DRIFT NEAR A NODE: BESSEL PROCESS AND LIMITED DRIFT

1. Setting and statement

Atomic units are used: lengths in bohr, imaginary time t and time step τ in inverse hartree. R collects the 3N coordinates of N electrons. ψ(R) is a real trial function, and its node is the set ψ = 0. The importance-sampled walk of diffusion Monte Carlo, with branching left out, is

  dR = V dt + dW,   V = ∇ψ/ψ.   (1)

The components of W are independent Brownian motions, each of variance t. Stochastic equations are read in Itô's sense, and ⟨…⟩ is the mean over walks.

Take a simple node: a piece of the node near which ψ is smooth and ∇ψ ≠ 0. Let x be the signed distance from it, positive on the walker's side, and n = ∇x the unit normal. Then ψ = x u with u smooth and non-zero, so

  V = n/x + ∇ ln|u|.   (2)

Itô's formula applied to x(R) gives

  dx = (1/x + n·∇ ln|u| + ½∇²x) dt + dw,   dw = n·dW.   (3)

By Lévy's theorem a continuous martingale that starts at 0 and has quadratic variation t is a Brownian motion. Since |n| = 1, this applies to w.

The second and third terms in the bracket stay bounded as x → 0. They vanish for a plane node with u independent of x. The flat-node model drops them and keeps the drift 1/x. To carry a parameter a > 0, replace ψ ∝ x by ψ ∝ x^(1/a):

  dx = dt/(a x) + dw.   (4)

The simple node is a = 1. A finite step from x₀ > 0, where the drift is v = 1/(a x₀), is written

  x′ = x₀ + Δ + √τ ξ,   Δ = v̄τ,   (5)

with ξ a standard normal variable. The frozen drift v̄ = v gives Δ = τ/(a x₀), which diverges as x₀ → 0.

Four statements are to be shown.

(A) For a = 1, x(t) is a three-dimensional Bessel process: it has the law of the distance from the origin of a Brownian motion in three dimensions.

(B) For a = 1 the walk reaches the node with probability zero.

(C) The averaged drift is

  v̄ = v [√(1 + 2a v²τ) − 1]/(a v²τ).   (6)

(D) The drift displacement is bounded:

  0 < Δ < √(2τ/a).   (7)

Route 1 defines v̄ as the time average of the drift along the noise-free path. Route 2 defines it as the value for which step (5) has the second moment of the continuous walk.

2. Route 1: paths

The Bessel process

Let B(t) be a Brownian motion in three dimensions that starts at distance x₀ from the origin, and let ρ = |B|. For ρ > 0,

  ∇ρ = B/ρ,   ∇²ρ = 2/ρ.

Itô's formula gives

  dρ = dt/ρ + (B/ρ)·dB.   (8)

B/ρ is a unit vector, so by Lévy's theorem the last term is the increment of a one-dimensional Brownian motion. Thus (8) is (4) with a = 1. The coefficient 1/x is locally Lipschitz on x > 0, so the solution is unique up to its first arrival at 0. Hence x and ρ have the same law up to that time. The next subsection shows that this time is infinite, which completes (A).

The node is not reached

For a = 1 the generator of (4) is

  L = ½ d²/dx² + (1/x) d/dx.

Direct differentiation gives

  L x² = 1 + 2 = 3,   L (1/x) = 1/x³ − 1/x³ = 0.

Choose 0 < ε < x₀ < b, and let T be the first exit time from the interval (ε, b). Stopped at T, both x² − 3t and 1/x are martingales.

The first gives 3⟨min(T, t)⟩ ≤ b² − x₀² for every t. So ⟨T⟩ is finite, with a bound independent of ε, and the walk leaves the interval with probability one.

Let P be the probability of leaving at ε. The stopped martingale 1/x is bounded, so the optional stopping theorem applies:

  1/x₀ = P/ε + (1 − P)/b,

  P = (1/x₀ − 1/b)/(1/ε − 1/b).   (9)

A continuous path that reaches 0 before b passes every ε first. Its probability is therefore at most P for every ε, and P → 0 as ε → 0. A path that reaches 0 in finite time is bounded until then, so it does so before reaching some integer b. A countable union of events of probability zero has probability zero. This proves (B).

Letting b → ∞ in (9) at fixed ε gives the probability of ever coming within ε of the node: ε/x₀.

For general a the drift term of L is (1/(a x)) d/dx. Then L x² = 1 + 2/a, and L annihilates h = x^(1 − 2/a), or h = ln x when a = 2. The same argument gives

  P = [h(x₀) − h(b)]/[h(ε) − h(b)].

For a ≤ 2, |h(ε)| diverges as ε → 0, and (B) carries over. For a > 2, P tends to 1 − (x₀/b)^(1 − 2/a) > 0, and the node can be reached.

The averaged drift

Split the step in two. First follow the drift for a time τ with the noise switched off. Then add √τ ξ. The noise-free path X(t) obeys

  dX/dt = 1/(aX),   X(0) = x₀.

Multiplying by 2X gives d(X²)/dt = 2/a, so

  X(τ) = √(x₀² + 2τ/a).   (10)

The time average of the drift along this path is

  v̄ = (1/τ) ∫ dt/(aX) = [X(τ) − x₀]/τ,

with the integral taken from 0 to τ. Insert x₀ = 1/(av):

  X(τ) = √(1 + 2a v²τ)/(av),

  Δ = X(τ) − x₀ = [√(1 + 2a v²τ) − 1]/(av).   (11)

Division by τ gives (6), which is (C).

The bound

By (10), X(τ) > x₀. Also

  [x₀ + √(2τ/a)]² = X(τ)² + 2x₀√(2τ/a) > X(τ)².

Taking square roots gives (7), which is (D). By (10), Δ → √(2τ/a) as x₀ → 0, so no smaller bound holds for all x₀.

3. Route 2: densities

Solution with an absorbing wall

The probability density p(x, t) of the walk (4) obeys the Fokker–Planck equation

  ∂p/∂t = −∂J/∂x,   J = p/(a x) − ½ ∂p/∂x,   (12)

with p(x, 0) = δ(x − x₀). Take a = 1. Place an absorbing wall at x = ε, with 0 < ε < x₀, so that p(ε, t) = 0. The weight lost by time t is the probability of having reached ε.

Substitute p = x q, with primes on q for derivatives in x. The right side of (12) becomes

  ½(x q″ + 2q′) − q′ = ½ x q″.

Hence ∂q/∂t = ½ q″, the free diffusion equation, with q(ε, t) = 0 and q(x, 0) = δ(x − x₀)/x₀. Define

  g(z) = exp(−z²/(2t))/√(2πt).

A negative image source at 2ε − x₀ satisfies the wall condition. The solution that decays at infinity is

  p(x, t) = (x/x₀) [g(x − x₀) − g(x + x₀ − 2ε)],   x > ε.   (13)

The node is not reached

For odd k, the substitution z → −z in the second term folds two half-line integrals into one over the whole line:

  ∫₀^∞ z^k [g(z − ℓ) − g(z + ℓ)] dz = ∫ z^k g(z − ℓ) dz.   (14)

The right side is a Gaussian moment. It equals ℓ for k = 1 and ℓ³ + 3ℓt for k = 3. For k = 0 the left side is erf(ℓ/√(2t)).

Put x = ε + z and ℓ = x₀ − ε in (13). The surviving weight is

  S = [ℓ + ε erf(ℓ/√(2t))]/x₀.

The probability of having reached ε by time t is therefore

  1 − S = (ε/x₀) erfc((x₀ − ε)/√(2t)).   (15)

This is below ε/x₀ at every t and vanishes as ε → 0, which proves (B). Its limit for t → ∞ is ε/x₀, the value found from (9).

The Bessel process

With ε → 0, (13) becomes the normalised transition density

  p(x, t) = (x/x₀) [g(x − x₀) − g(x + x₀)],   x > 0.   (16)

Compare a free Gaussian in three dimensions, of variance t per component, centred at distance x₀ from the origin. Let μ be the cosine of the angle between the field point and the centre. The density of the radius x is

  2πx² (2πt)^(−3/2) ∫ exp(−(x² + x₀² − 2x x₀ μ)/(2t)) dμ,

with μ running from −1 to 1. The integral equals

  (t/(x x₀)) [exp(−(x − x₀)²/(2t)) − exp(−(x + x₀)²/(2t))].

Multiplying out the prefactors gives (16). This density depends on the starting point through x₀ alone, so the radius is a Markov process with the same transition density as the walk. This proves (A).

The second moment

Apply (14) with k = 3 and ℓ = x₀ to (16):

  ⟨x²⟩ = (x₀³ + 3x₀t)/x₀ = x₀² + 3t.   (17)

For general a, work from (12). Require that no probability leaves through x = 0, and that x p and x²J vanish at both ends of the half-line. Two integrations by parts give

  d⟨x²⟩/dt = 2 ∫₀^∞ x J dx = 2/a − ∫₀^∞ x (∂p/∂x) dx = 2/a + 1.

Hence

  ⟨x²⟩ = x₀² + (1 + 2/a) t,   (18)

which contains (17).

The averaged drift and the bound

Step (5) has the second moment ⟨x′²⟩ = (x₀ + Δ)² + τ. Set this equal to (18) at t = τ:

  Δ² + 2x₀Δ = 2τ/a.

With x₀ = 1/(av) this reads

  aΔ² + 2Δ/v = 2τ.   (19)

The roots have opposite signs. The one that vanishes at τ = 0 is the positive one,

  Δ = [√(1 + 2a v²τ) − 1]/(av),

and v̄ = Δ/τ is (6). This is (C).

In (19) the term 2Δ/v is positive, so aΔ² < 2τ. This is (D). As v → ∞ that term vanishes and Δ → √(2τ/a).

4. What each route assumes

Premises of both

The walk is (1), without branching. The flat-node model (4) is taken to hold over the whole region visited, and the finite step has the form (5).

A simple node fixes a = 1. Used there with another a, formula (6) is a chosen limiter and no longer the average along the flow of (1). Its algebraic properties remain. Rationalising gives

  v̄ = 2v/[1 + √(1 + 2a v²τ)] = v (1 − a v²τ/2 + …),

so v̄ → v as τ → 0 at fixed v, for every a. Inequality (7) holds for every v > 0. If the vector V is scaled by the factor v̄/v evaluated at v = |V|, the length of the drift displacement is therefore below √(2τ/a) wherever V is finite.

Premises of route 1

Statements (A) and (B) use continuous paths, Itô's formula, Lévy's theorem, uniqueness for locally Lipschitz coefficients and optional stopping. No transition density is needed.

Statements (C) and (D) use the splitting of the step: the drift is integrated without noise, and the noise is added afterwards. The noise-free path moves away from the node, so no boundary condition enters, whatever the value of a.

Premises of route 2

Statements (A) and (B) use the Fokker–Planck equation, the identification of absorbed weight with first passage, and the decaying solution of the diffusion equation. The image construction uses a = 1.

Statements (C) and (D) use no trajectory. They assume a Gaussian step of variance τ and select ⟨x²⟩ as the quantity to be matched. They also assume zero flux at the node. For a > 2, where the node can be reached, this is an added reflecting condition.

Why the two definitions agree

In (18) the drift raises ⟨x²⟩ at the rate 2/a and the noise raises it at the rate 1. Neither rate depends on position. Applying drift and noise one after the other therefore gives the same ⟨x²⟩ as applying them together, for any τ.

The agreement does not extend to the mean. For a = 1 use

  ∫₀^∞ x² g(x ∓ x₀) dx = ½(x₀² + t)[1 ± erf(x₀/√(2t))] ± x₀ t g(x₀)

in (16). At t = τ,

  ⟨x⟩ = (x₀ + τ/x₀) erf(x₀/√(2τ)) + √(2τ/π) exp(−x₀²/(2τ)).   (20)

As x₀ → 0 the mean displacement tends to √(8τ/π), which is 1.128 times √(2τ). Thus (7) bounds the drift part of step (5) and does not bound the mean displacement of the continuous walk. Matching ⟨x⟩ in route 2 would give a different v̄.

The displacement in one step is plotted against x₀ for the flat node with a = 1 and τ = 0.1: the frozen value vτ, the limited value Δ from (11) and the mean ⟨x⟩ − x₀ from (20). The three agree for x₀ ≫ √τ. Toward the node vτ diverges, Δ approaches the bound √(2τ) = 0.447 bohr from below, and the mean crosses that bound on its way to √(8τ/π) = 0.505 bohr.

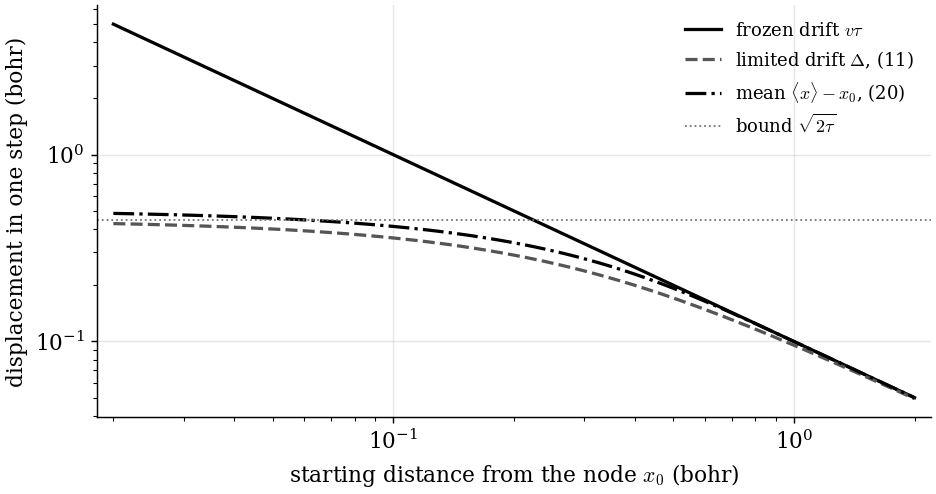

Nor does step (5) inherit (B). It lands at x′ < 0 with probability ½ erfc((x₀ + Δ)/√(2τ)). For a = 1 and x₀ → 0 this tends to ½ erfc(1) = 0.0786, independent of τ. A walk made of steps (5) that is to stay on one side of the node needs a separate rule, such as rejection of crossing moves.

5. The flat-node premise in a model Be atom

Take the configuration 1s²2s² with the model orbitals

  φ₁ = exp(−ζ₁r),   φ₂ = r exp(−ζ₂r),

and assumed exponents ζ₁ = 3.7 and ζ₂ = 1.0 per bohr. Electrons 1 and 2 have spin up, electrons 3 and 4 spin down. The trial function is ψ = D(r₁, r₂) D(r₃, r₄), with

  D(r₁, r₂) = φ₂(r₁)φ₁(r₂) − φ₁(r₁)φ₂(r₂) = exp(−ζ₁(r₁ + r₂)) [f(r₁) − f(r₂)].

Here f(r) = r exp(κr) and κ = ζ₁ − ζ₂ > 0. Since f increases strictly, the first determinant vanishes on the sheet r₁ = r₂ and nowhere else. Keep r₃ ≠ r₄ and r₁, r₂ > 0, and define

  x = (r₁ − r₂)/√2,   s = (r₁ + r₂)/2.

Then |∇x| = 1, and x is the signed distance from the sheet. A displacement along n changes x at fixed s. The normal drift is

  vₙ = ∂ ln|D|/∂x = [f′(r₁) + f′(r₂)]/(√2 [f(r₁) − f(r₂)]).   (21)

Expand about s, using f′ = (1 + κs) exp(κs) and f‴ = κ²(3 + κs) exp(κs):

  f(r₁) − f(r₂) = √2 x f′ [1 + x² f‴/(12f′) + …],

  x vₙ = 1 + c x² + O(x⁴),   c = κ²(3 + κs)/(6(1 + κs)).   (22)

The curvature term in (3) is ½∇²x = (1/r₁ − 1/r₂)/√2 = −x/(r₁r₂). In this model both dropped terms vanish linearly at the node, and the leading drift is 1/x, so a = 1.

Take s = 1 bohr and x₀ = 0.01 bohr. Then c = 1.87 bohr⁻², and (21) gives v = 100.02 in atomic units. The table lists the frozen displacement vτ, the limited displacement Δ from (11), the bound (7) and the flat-node mean displacement from (20), all in bohr. The last column is x vₙ from (21) at x = x₀ + Δ; the flat-node model sets it to 1.

  τ       vτ       Δ        √(2τ)    ⟨x⟩ − x₀    x vₙ
  0.01    1.00    0.132    0.141    0.150    1.04
  0.03    3.00    0.235    0.245    0.267    1.11
  0.1    10.0    0.437    0.447    0.495    1.34

A normal displacement Δ moves electron 1 outward and electron 2 inward by Δ/√2 each. At τ = 0.1 the normal part of the frozen drift, taken alone, would move each by 7.07 bohr, which carries electron 2 through the nucleus. The limited normal displacement, taken alone, moves each by 0.309 bohr, below the bound √τ = 0.316 bohr that follows from (7).

For x₀² ≪ τ the drift step ends near x = √(2τ). By (22) the leading relative departure of vₙ from 1/x is then 2cτ, and the flat-node premise on the drift requires 2cτ ≪ 1. In this model at the chosen s, 2cτ is 0.0374 at τ = 0.01 and 0.374 at τ = 0.1. The bound (7) holds at both time steps, since it follows from (6) for any v > 0.